Why saturated vapour can become more polymeric on heating

Let a pure condensed element M stand in equilibrium with a vapour of atoms M and dimers M₂, with partial pressures p₁ and p₂. Along the saturation line the ratio of dimer to monomer obeys

d ln(p₂/p₁)/dT = (L − D)/(RT²).

L is the enthalpy needed to carry one mole of M from the condensed phase into the gas as atoms. It is the sublimation enthalpy over a solid and the vaporisation enthalpy to atoms over a melt. D is the enthalpy of M₂(g) → 2 M(g) per mole of dimer. Both are taken at the temperature T. The dimer share therefore rises on heating wherever L > D, although heat breaks dimers apart.

1. Premises and conventions

(a) The condensed phase is pure M and is present at every temperature considered.
(b) The vapour is an ideal mixture of ideal gases. Sections 2 to 4 treat M and M₂; section 5 adds larger molecules.
(c) The chemical potential μc of the condensed phase depends on temperature alone. Its volume term V dp is set to zero.
(d) Evaporation and dimerisation are both at equilibrium.

Chemical potentials and enthalpies are molar. For a gas species i,

μᵢ = μᵢ° + RT ln(pᵢ/p°),

where μᵢ° depends on T alone and p° is a fixed standard pressure. The molar enthalpies of M(g), M₂(g) and condensed M are H₁, H₂ and Hc, so that

L = H₁ − Hc,
D = 2H₁ − H₂.

2. Two equilibria with the condensed phase

Evaporation to atoms, M(c) → M(g), is at equilibrium when μ₁ = μc. Evaporation to dimers, 2 M(c) → M₂(g), is at equilibrium when μ₂ = 2μc. Inserting the ideal-gas form gives

RT ln(p₁/p°) = μc − μ₁°,
RT ln(p₂/p°) = 2μc − μ₂°.

Subtract the first line from the second and write r = p₂/p₁:

ln r = (μc + μ₁° − μ₂°)/(RT).

The standard pressure has cancelled. At a given temperature the condensed phase fixes both partial pressures, and hence r.

3. The temperature slope

For each of the three potentials, μ = H − TS and dμ/dT = −S. The quotient rule gives

d(μ/T)/dT = −S/T − μ/T² = −(TS + μ)/T² = −H/T².

This is the Gibbs–Helmholtz relation. For the gases it applies to μᵢ°, and the ideal-gas enthalpy does not depend on pressure. For the condensed phase it applies along the saturation line because of premise (c). Applied term by term to ln r,

d ln r/dT = −(Hc + H₁ − H₂)/(RT²) = (H₂ − H₁ − Hc)/(RT²).

The numerator is the difference of the two defined enthalpies:

L − D = (H₁ − Hc) − (2H₁ − H₂) = H₂ − H₁ − Hc.

Hence

d ln r/dT = (L − D)/(RT²).

The same steps applied to the separate pressures give

d ln p₁/dT = L/(RT²),
d ln p₂/dT = (2L − D)/(RT²).

A dimer carries two atoms out of the condensed phase, which costs 2L, and returns D when its bond forms. If this net cost exceeds the cost L of one atom, the dimer pressure climbs faster than the monomer pressure. That condition is 2L − D > L, or L > D.

4. Why broken bonds do not settle the matter

Define the dissociation constant with the dimension of a pressure:

K = p₁²/p₂.

The slopes just found give

d ln K/dT = 2L/(RT²) − (2L − D)/(RT²) = D/(RT²).

For D > 0, heating raises K. The definition also gives

r = p₁/K.

Two effects compete in this quotient. Heating raises K, which favours atoms. Heating also makes the condensed phase supply more atoms, and a higher p₁ favours their pairing. The first effect has the strength D and the second has the strength L.

The role of the condensed phase shows when it is removed. Let the vapour alone be heated at fixed total pressure P. Then p₁ = P/(1 + r), and r = p₁/K becomes

r(1 + r) = P/K.

Take logarithms and differentiate at constant P:

[1/r + 1/(1 + r)] dr/dT = −D/(RT²).

The bracket equals (1 + 2r)/[r(1 + r)], so

(d ln r/dT) at fixed P = −[(1 + r)/(1 + 2r)] · D/(RT²).

For D > 0 this is negative. The same vapour loses dimers when heated without its condensed phase at fixed pressure, and gains them when heated in contact with it if L > D.

5. Other measures of the dimer share

The mole fraction of dimers is x = p₂/(p₁ + p₂) = r/(1 + r). Since dx/dr = 1/(1 + r)², and r/(1 + r)² = x(1 − x),

dx/dT = x(1 − x)(L − D)/(RT²).

The fraction of all vapour atoms that are bound in dimers is w = 2r/(1 + 2r). Its derivative dw/dr = 2/(1 + 2r)² is positive. The ratio r, the mole fraction x and the atom fraction w therefore rise or fall together.

The total pressure P = p₁ + p₂ has the slope

d ln P/dT = [(1 − x)L + x(2L − D)]/(RT²) = [L + x(L − D)]/(RT²).

Thus a plot of ln P against 1/T has the local slope −[L + x(L − D)]/R. Reading L directly from that slope overstates it when L > D and understates it when L < D.

For a larger molecule Mₙ, let Dₙ = nH₁ − Hₙ be the enthalpy of its complete separation into atoms. Equilibrium with the condensed phase requires μₙ = nμc. The steps of sections 2 and 3 then give

d ln(pₙ/p₁)/dT = [(n − 1)L − Dₙ]/(RT²).

The share of Mₙ relative to atoms rises where Dₙ < (n − 1)L. The dimer result is the case n = 2, with D₂ = D.

6. From the dissociation energy at 0 K to D

A dissociation energy D₀ counted from the lowest level of the dimer refers to 0 K. The criterion needs D at T. A simple molecular model connects them, under these further premises: atom and dimer each have one electronic level, with degeneracies g₁ and g₂; the dimer is a rigid rotor with classical rotation and a harmonic oscillator; all atoms have the same mass m. Nuclear-spin factors cancel in K and are omitted.

For an ideal gas with partition function z per unit volume, the chemical potential per particle is kT ln[p/(kTz)]. The condition μ₂ = 2μ₁ then reads

p₂/(kTz₂) = [p₁/(kTz₁)]², so K = kT z₁²/z₂.

Energies are counted from two separated atoms at rest. With Λ = h/√(2πmkT), the atom has

z₁ = g₁/Λ³.

The dimer has these factors:

• Translation: its mass is 2m, which gives 2√2/Λ³.
• Rotation: for bond length b the moment of inertia is mb²/2, and the rotational temperature is θr = ħ²/(mb²k). Replacing the level sum by the integral of (2J + 1) exp[−J(J + 1)θr/T] over J from 0 to ∞ gives T/θr. The two atoms are identical, so the factor is T/(2θr).
• Vibration: with vibrational temperature θ, the geometric series over levels gives 1/(1 − exp(−θ/T)).
• Electronic level and binding: g₂ exp[D₀/(RT)].

Inserting the product of these factors gives

K = (g₁²/g₂) · [kθr/(√2 Λ³)] · [1 − exp(−θ/T)] · exp[−D₀/(RT)].

Since 1/Λ³ is proportional to T^(3/2), the relation D = RT² d ln K/dT yields

D = D₀ + (3/2)RT − Rθ/[exp(θ/T) − 1].

Put u = θ/T > 0. Because exp(u) − 1 > u, the last term, RT·u/[exp(u) − 1], lies between 0 and RT. Therefore

D₀ + RT/2 < D < D₀ + 3RT/2.

Within this model, L ≥ D₀ + 3RT/2 guarantees that the dimer share rises, and L ≤ D₀ + RT/2 guarantees that it falls. Between these limits θ decides. The simpler comparison of L with D₀ gives the wrong sign when D₀ < L < D.

7. Numerical illustration: a model of lithium vapour over its melt

A melt in an evaporation source is heated from 900 K to 1100 K. The model atoms have the mass of lithium, 6.94 amu. The other parameters are assumed, so the results belong to the model:

• Vaporisation enthalpy to atoms at the reference temperature Tr = 1000 K: assumed L(Tr) = 150 kJ/mol.
• Monomer pressure at Tr: assumed 100 Pa.
• Heat capacity of the melt: assumed constant, C = 30 J/(mol K).
• Dimer: assumed D₀ = 100 kJ/mol, b = 0.27 nm and θ = 500 K.
• Electronic degeneracies: assumed g₁ = 2 and g₂ = 1.

Step 1: monomer pressure. The atomic gas has heat capacity 5R/2, so with a = 5R/2 − C,

L(T) = L(Tr) + a(T − Tr).

Integrating d ln p₁/dT = L/(RT²) from Tr to T gives

ln[p₁(T)/p₁(Tr)] = {[L(Tr) − aTr]/R}(1/Tr − 1/T) + (a/R) ln(T/Tr).

The result is p₁ = 13.4 Pa at 900 K and 513 Pa at 1100 K, a rise by a factor of 38.3.

Step 2: dissociation constant. The rotational temperature is θr = 0.959 K. The formula of section 6 gives K = 2330 Pa at 900 K and 3.06 × 10⁴ Pa at 1100 K, a rise by a factor of 13.1.

Step 3: dimer share. With r = p₁/K and x = r/(1 + r):

At 900 K: r = 0.00575, x = 0.00572.
At 1100 K: r = 0.0168, x = 0.0165.

The ratio r grows by a factor of 2.91, because the monomer pressure rises by a larger factor than K.

Step 4: check against the criterion. At Tr, D = 106 kJ/mol, which is below L. The local slope is d ln r/dT = 0.00528 per kelvin. At 1100 K, L = 149 kJ/mol exceeds the upper limit D₀ + 3RT/2 = 114 kJ/mol. Here C > 5R/2, so L falls on heating while the limit rises. The inequality at the upper temperature therefore covers the whole interval, and the dimer share rises throughout it.

Step 5: the same vapour without the melt. Let vapour saturated at 900 K pass into a zone at 1100 K that contains no melt, with its total pressure held at 13.5 Pa. This pressure is below the saturated monomer pressure at 1100 K, so no melt forms. Once dimerisation has reached equilibrium there, r(1 + r) = P/K gives

r = [√(1 + 4P/K) − 1]/2 = 4.40 × 10⁻⁴.

Heating over the same interval thus multiplies the dimer-to-monomer ratio by 2.91 in contact with the melt and by 0.0765 away from it.

How does the ratio r change on the way from 900 K to 1100 K, with the melt and without it? The plot shows r on a logarithmic scale for vapour that stays saturated over the melt and for vapour heated alone at a fixed total pressure of 13.5 Pa, with the model parameters listed above. Both curves start from the same value at 900 K, then r rises throughout in contact with the melt and falls throughout without it.

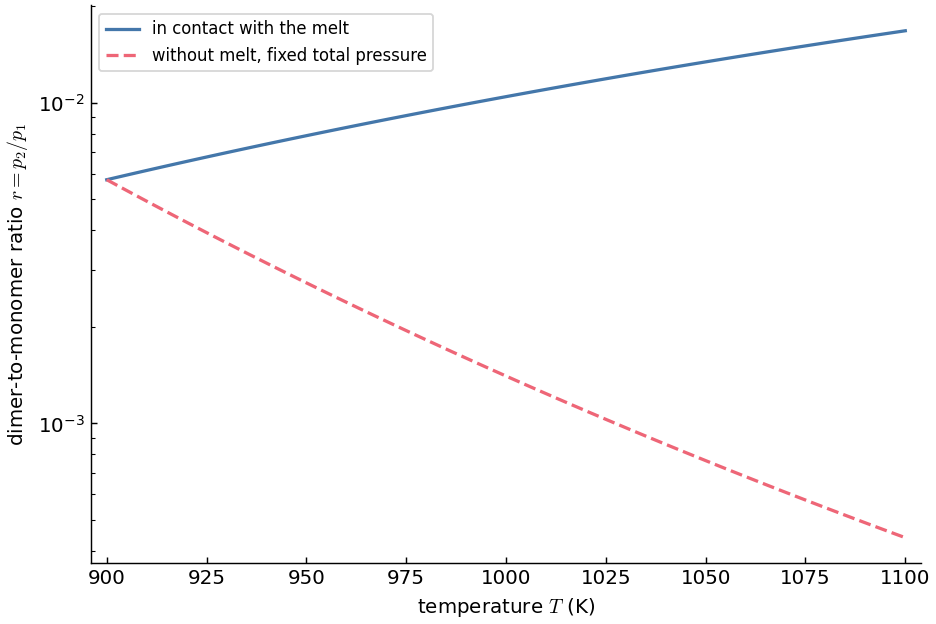

